## Appendix: Stoner Curie temperature and paramagnetic susceptibility, with numbers for fcc Ni

### Problem

A ferromagnetic band is treated in the Stoner mean-field model. Its single interaction parameter $I$ is fixed first by the moment of fcc Ni and then by its Curie temperature, and the two outcomes are compared.

**Data**

| Quantity | Value | Origin |
|---|---|---|
| Spin moment of fcc Ni per atom | 0.57 $\mu_B$ | compiled value, M. Ekholm 2018 |
| Curie temperature of fcc Ni | 627.5 K | compiled value, M. Pajda 2001 |
| States per atom and spin in the model band, $D$ | 5 | five d orbitals |
| Holes per atom, both spins together, $h$ | 0.60 | assumed |
| Standard deviation of the model band, $w$ | 0.30 eV | assumed |

The model band has the Gaussian density of states

$$N(E)=\frac{D}{w\sqrt{2\pi}}\,\exp\!\left[-\frac{(E-E_p)^2}{2w^2}\right],$$

where $E_p$ is the band centre. The compiled moment carries no stated temperature and is used here as the moment at $T=0$.

**Tasks**

1. Derive the Curie temperature $T_C$ and the susceptibility above it to second order in temperature.
2. Fix $I$ by the moment, calculate $T_C$ and compare it with the compiled value.
3. Fix $I$ by the compiled Curie temperature instead. Find the inverse susceptibility at 800 K and 1000 K, and compare its growth with a Curie–Weiss law.

**Conventions.** $N(E)$ counts states per atom, per energy and per spin direction. The number $m=n_\uparrow-n_\downarrow$ is the spin imbalance per atom, and with $g=2$ the moment is $m\mu_B$. Spin up means moment along the field. The field $B$ acts on the spins alone; dipole fields and orbital moments are left out. $T_C$ denotes the temperature at which the paramagnetic susceptibility diverges. The number of electrons is fixed, and $E_F$ is the Fermi energy of the unpolarised band at $T=0$.

### Solution 1: the formulas

**Linear response.** The mean field lowers the up band and raises the down band by half of the splitting

$$\Delta = I m + 2\mu_B B .$$

With the Fermi function $f$, the imbalance is

$$m=\int N(E)\left[f(E-\Delta/2)-f(E+\Delta/2)\right]dE .$$

Reversing $\Delta$ exchanges the two spins, so the chemical potential $\mu$ is even in $\Delta$ and has no linear shift. To first order in $\Delta$, therefore,

$$m=F(T)\,\Delta,\qquad F(T)=\int N(E)\left(-\frac{\partial f}{\partial E}\right)dE .$$

Inserting $\Delta$ and solving for $m$ gives the susceptibility per atom,

$$\chi=\frac{\mu_B m}{B}=\frac{2\mu_B^2F(T)}{1-I F(T)} .$$

It diverges when

$$I\,F(T_C)=1 .$$

**Thermal average.** The function $-\partial f/\partial E$ has unit area, is even about $\mu$, and has the second moment $\pi^2k^2T^2/3$. Expanding a smooth $N(E)$ about $\mu$ gives

$$F(T)=N(\mu)+\frac{\pi^2k^2T^2}{6}N''(\mu)+\dots$$

The same expansion of the electron number, held fixed, gives

$$\mu=E_F-\frac{\pi^2k^2T^2}{6}\frac{N'}{N}+\dots$$

Here and below, $N$, $N'$ and $N''$ without argument are taken at $E_F$. Substituting $\mu$ into $N(\mu)$ and keeping terms up to $T^2$,

$$F(T)=N\left(1-\frac{T^2}{T_F^2}\right),\qquad \frac{1}{T_F^2}=\frac{\pi^2k^2}{6}\left[\left(\frac{N'}{N}\right)^2-\frac{N''}{N}\right].$$

The bracket equals $-(\ln N)''$. The scale $T_F$ is thus real if $\ln N$ is concave at the Fermi energy.

**Curie temperature.** For such a band with $IN>1$, the condition $IF(T_C)=1$ becomes

$$T_C=T_F\sqrt{1-\frac{1}{IN}} .$$

**Inverse susceptibility.** From the expression for $\chi$,

$$\frac{1}{\chi}=\frac{1}{2\mu_B^2}\left(\frac1F-I\right).$$

With the second-order $F$ and $I=1/F(T_C)$ this is

$$\frac{1}{\chi}=\frac{I}{2\mu_B^2}\,\frac{T^2-T_C^2}{T_F^2-T^2}.$$

For $T_C<T\ll T_F$ the denominator reduces to $T_F^2$, and

$$\frac{1}{\chi}=\frac{I}{2\mu_B^2}\,\frac{T^2-T_C^2}{T_F^2} .$$

The inverse susceptibility is then a parabola in $T$, whereas a Curie–Weiss law makes it a straight line.

### Solution 2: interaction fixed by the moment

**Scale of the band.** For the Gaussian band $-(\ln N)''=1/w^2$ at every energy, so

$$T_F=\frac{\sqrt6\,w}{\pi k} .$$

The assumed width gives $kT_F=$ 0.234 eV and $T_F=$ 2710 K.

**Fermi level without polarisation.** Each spin band has $h/2$ holes. Writing $z=(E_F-E_p)/w$, the number of holes above the Fermi level is

$$\frac D2\,\mathrm{erfc}\!\left(\frac{z}{\sqrt2}\right).$$

Setting it equal to $h/2$ gives $z_0=$ 1.55. The density of states there is

$$N=\frac{D}{w\sqrt{2\pi}}\,e^{-z_0^2/2},$$

which amounts to 1.99 states per eV, atom and spin.

**Splitting at zero temperature.** The moment sets $m=$ 0.570. The up band then has $(h-m)/2=$ 0.0150 holes and the down band $(h+m)/2=$ 0.585. The same hole formula places the common Fermi level at $z_\uparrow=$ 2.75 and $z_\downarrow=$ 1.19, each measured from the centre of its own band in units of $w$. The centres lie $\Delta$ apart, hence

$$\Delta=w\,(z_\uparrow-z_\downarrow),\qquad I=\frac{\Delta}{m}.$$

The results are $\Delta=$ 0.467 eV and $I=$ 0.820 eV.

**Curie temperature.** The product is $IN=$ 1.63, which exceeds 1. The second-order formula gives

$T_C=$ 2710 K $\times\sqrt{1-1/IN}=$ 1690 K.

This is 2.69 times the compiled 627.5 K.

**Check with the full integral.** Here $T_C^2/T_F^2=$ 0.386, and the formula has dropped terms from $T^4$ onward. Their effect follows from the unexpanded average. With $\tau=kT/w$ and $u=(\mu-E_p)/w$,

$$F(T)=\frac{D}{w\sqrt{2\pi}}\int_{-\infty}^{\infty}\frac{e^{-(u+\tau y)^2/2}}{4\cosh^2(y/2)}\,dy ,$$

where $u$ is fixed by the hole number,

$$\frac h2=\frac D2\int_{-\infty}^{\infty}\frac{\mathrm{erfc}\!\left[(u+\tau y)/\sqrt2\right]}{4\cosh^2(y/2)}\,dy .$$

At 1690 K the full integral gives $IF=$ 1.19, still above 1. At 2500 K it gives $IF=$ 0.934, below 1. Since $F$ is continuous, the full condition $IF=1$ has a root between these temperatures. That root lies further above the compiled value than the second-order result does.

Temperature $T$ is varied in the plot of $IF(T)$, with $I=$ 0.820 eV, $D=$ 5, $h=$ 0.60 and $w=$ 0.30 eV held fixed. The second-order curve falls away from the full integral as $T$ rises and reaches the Curie condition $IF=1$ at a lower temperature. At the compiled Curie temperature both curves are still well above 1.

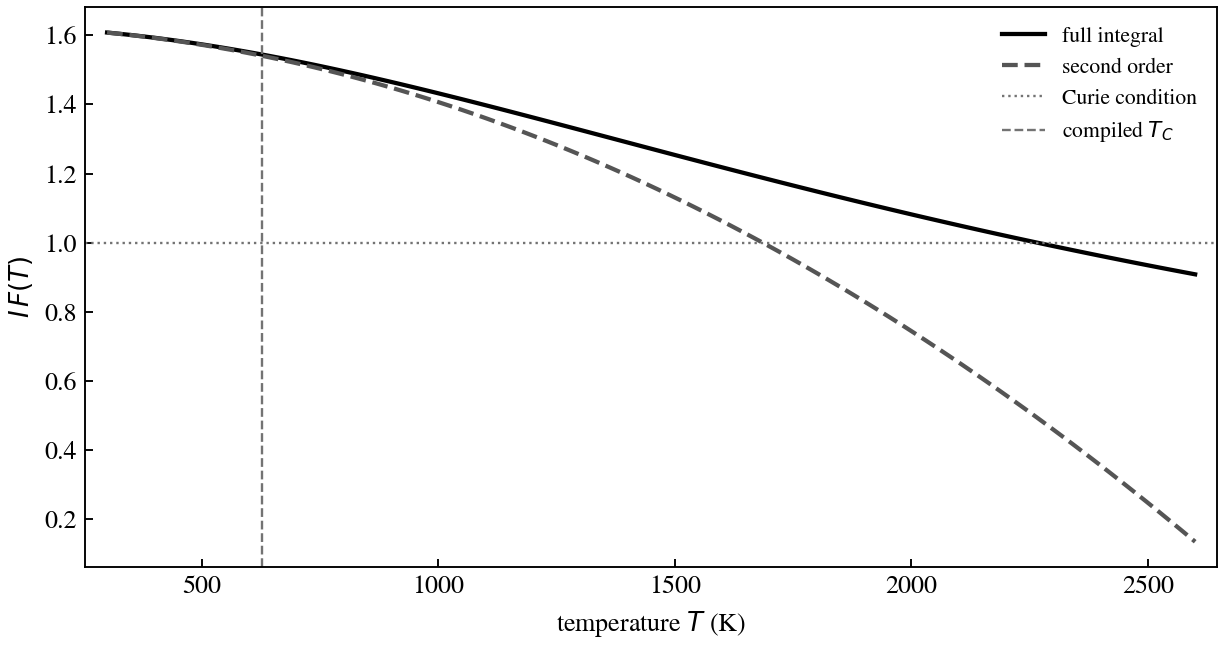

**Role of the assumed width.** Both $N$ and $I$ follow from the hole numbers up to a power of $w$: $N\propto1/w$ and $I\propto w$. Their product does not depend on $w$, so $T_C\propto w$ at fixed $h$ and $m$. The second-order formula would meet the compiled Curie temperature at $w=$ 0.112 eV. The excess found above therefore belongs to the model band with its assumed width.

### Solution 3: interaction fixed by the Curie temperature

**Interaction.** Now $T_C=$ 627.5 K is imposed on the same band. Solving the Curie condition for $I$,

$$I=\frac{1}{N\left(1-T_C^2/T_F^2\right)} .$$

This gives $I=$ 0.532 eV and $IN=$ 1.06. The full integral, through $I=1/F(T_C)$, gives 0.531 eV. Both values lie below the 0.820 eV required by the moment. For this band, no single $I$ reproduces the moment and the Curie temperature together.

**Inverse susceptibility.** A convenient measure is the field per unit imbalance, $B/m=\mu_B/\chi$, which has the unit tesla. The parabolic law reads

$$\frac Bm=\frac{I}{2\mu_B}\,\frac{T^2-T_C^2}{T_F^2},$$

and the unexpanded form is

$$\frac Bm=\frac{1}{2\mu_B}\left[\frac{1}{F(T)}-\frac{1}{F(T_C)}\right].$$

Energy divided by $\mu_B$ gives tesla in both cases.

| $T$ (K) | $B/m$, parabolic law (T) | $B/m$, full integral (T) |
|---|---|---|
| 800 | 154 | 147 |
| 1000 | 378 | 359 |

**Comparison with Curie–Weiss.** The ratio of the two inverse susceptibilities removes the prefactor. Let $T_1=$ 800 K and $T_2=$ 1000 K. The three predictions are:

- Parabolic law: $(T_2^2-T_C^2)/(T_1^2-T_C^2)=$ 2.46.
- Full integral for the model band: 2.45.
- Curie–Weiss law with the same $T_C$: $(T_2-T_C)/(T_1-T_C)=$ 2.16.

The first ratio contains no assumed band parameter, although the parabolic law itself requires $T\ll T_F$. Both Stoner ratios exceed the Curie–Weiss ratio.

**Apparent Weiss temperature.** A tangent to the parabola at temperature $T$ crosses zero at

$$\theta(T)=T-\frac{T^2-T_C^2}{2T}=\frac{T^2+T_C^2}{2T}.$$

Since $\theta-T_C=(T-T_C)^2/(2T)$, this intercept lies above $T_C$ for every $T>T_C$ and rises with $T$. At 1000 K it is 697 K. A straight-line extrapolation from that temperature would thus overestimate the Curie temperature of the parabolic law by 69.4 K.

### Results

| Calibration of the model band | $I$ (eV) | $IN$ | $T_C$ (K) |
|---|---|---|---|
| Compiled moment, second-order $T_C$ | 0.820 | 1.63 | 1690 |
| Compiled Curie temperature, second order | 0.532 | 1.06 | 627.5 (imposed) |

The formulas rest on a rigid band of equal shape for both spins, a mean field proportional to $m$, and a density of states smooth enough for the expansion to order $T^2$. Under these premises $T_C=T_F\sqrt{1-1/(IN)}$, and for $T_C<T\ll T_F$ the inverse susceptibility is proportional to $T^2-T_C^2$.